# How strongly does one electron repel itself?

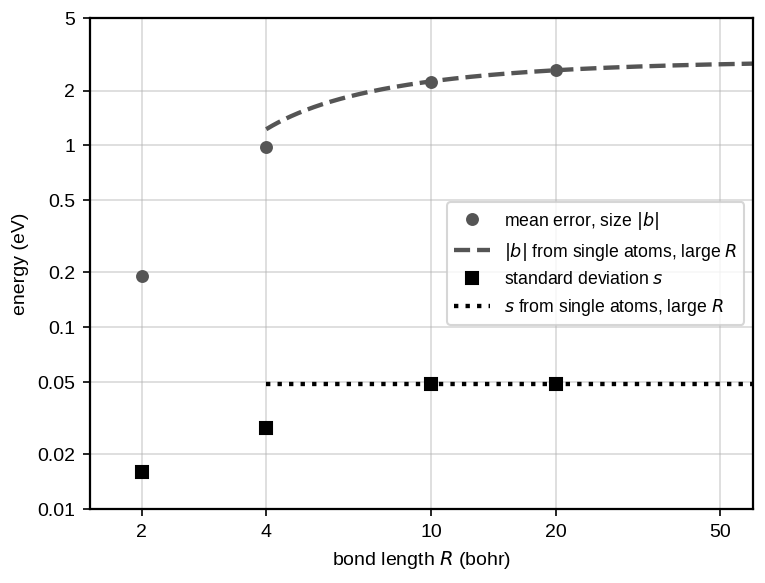

The molecule is H$_2^+$: two protons and a single electron. Its energy was calculated with five gradient-corrected density functionals, keeping the electron shared equally between the protons, and compared with the exact one-electron energy in the same basis set. The circles show the size of the mean error, $|b|$; the error itself is negative, so the functionals place the molecule too low. The squares show the standard deviation $s$ among the five.

A single electron has nothing to repel. Yet the two rightmost circles are enough to estimate how strongly, in these calculations, its two halves repel each other.

## From two circles to a charge product

At large bond length $R$, nuclear repulsion and the attraction of each half electron to the far proton cancel. What remains is a repulsion between the two halves of the electron. The exact theory removes it, but these functionals build their correction from local densities and gradients, and so have no long-range term that could do so.

Write this false repulsion as $k/R$. It raises an energy that is otherwise too low by a constant amount $D$, so

$$|b| \approx D-\frac{k}{R}.$$

Taking the difference between two distances removes $D$:

$$k=\frac{|b|_{20}-|b|_{10}}{1/10-1/20}.$$

The vertical axis is logarithmic. A circle that lies a fraction $f$ of the way from the 2 eV line to the 5 eV line therefore has the value $2\times2.5^f$ eV. At 10 bohr, $f$ is about one eighth, which gives 2.24 eV. Judge the circle at 20 bohr in the same way; it lies a little more than a quarter of the way up. The difference comes to about 0.35 eV, and

$$k\approx\frac{0.35\ \text{eV}}{0.05\ \text{bohr}^{-1}}=7.0\ \text{eV bohr}.$$

Two full electron charges one bohr apart repel with 27.2 eV. Dividing by this gives the product of the two interacting charges, in units of the squared electron charge:

$$\frac{7.0}{27.2}\approx0.26.$$

Misjudging $f$ by 0.02 shifts each circle by 0.04 to 0.05 eV. Combined as independent errors, these make the difference uncertain by about 0.06 eV, or 17%. The result is **0.26 ± 0.04**. Two half electrons should give $\tfrac12\times\tfrac12=0.25$; a correct treatment would give zero.

The circle at 4 bohr has to stay out of this estimate. Compare it with the dashed curve, which combines the same repulsion with calculations on single atoms: the circle has left the curve. At that distance the two halves overlap and polarize, and a constant plus $k/R$ no longer describes the error.

## A fault that hides another

The estimate also explains why the circles keep climbing after the atoms have practically separated. At 10 bohr the false repulsion is worth $7.0/10=0.7$ eV, and it offsets part of a larger error of opposite sign: the functionals give a proton with half an electron too low an energy. Stretching the bond weakens the repulsion and exposes more of that second fault. The total error grows because one of its ingredients is disappearing.

Now follow the squares over the same interval, from 10 to 20 bohr. The mean error has grown by about seven times the height at which they lie, while they have not visibly moved. The repulsion between two half electrons is the same in all five functionals, so its change shifts every result together and drops out of their differences. The spread could not have revealed the quantity just estimated, however closely it was read.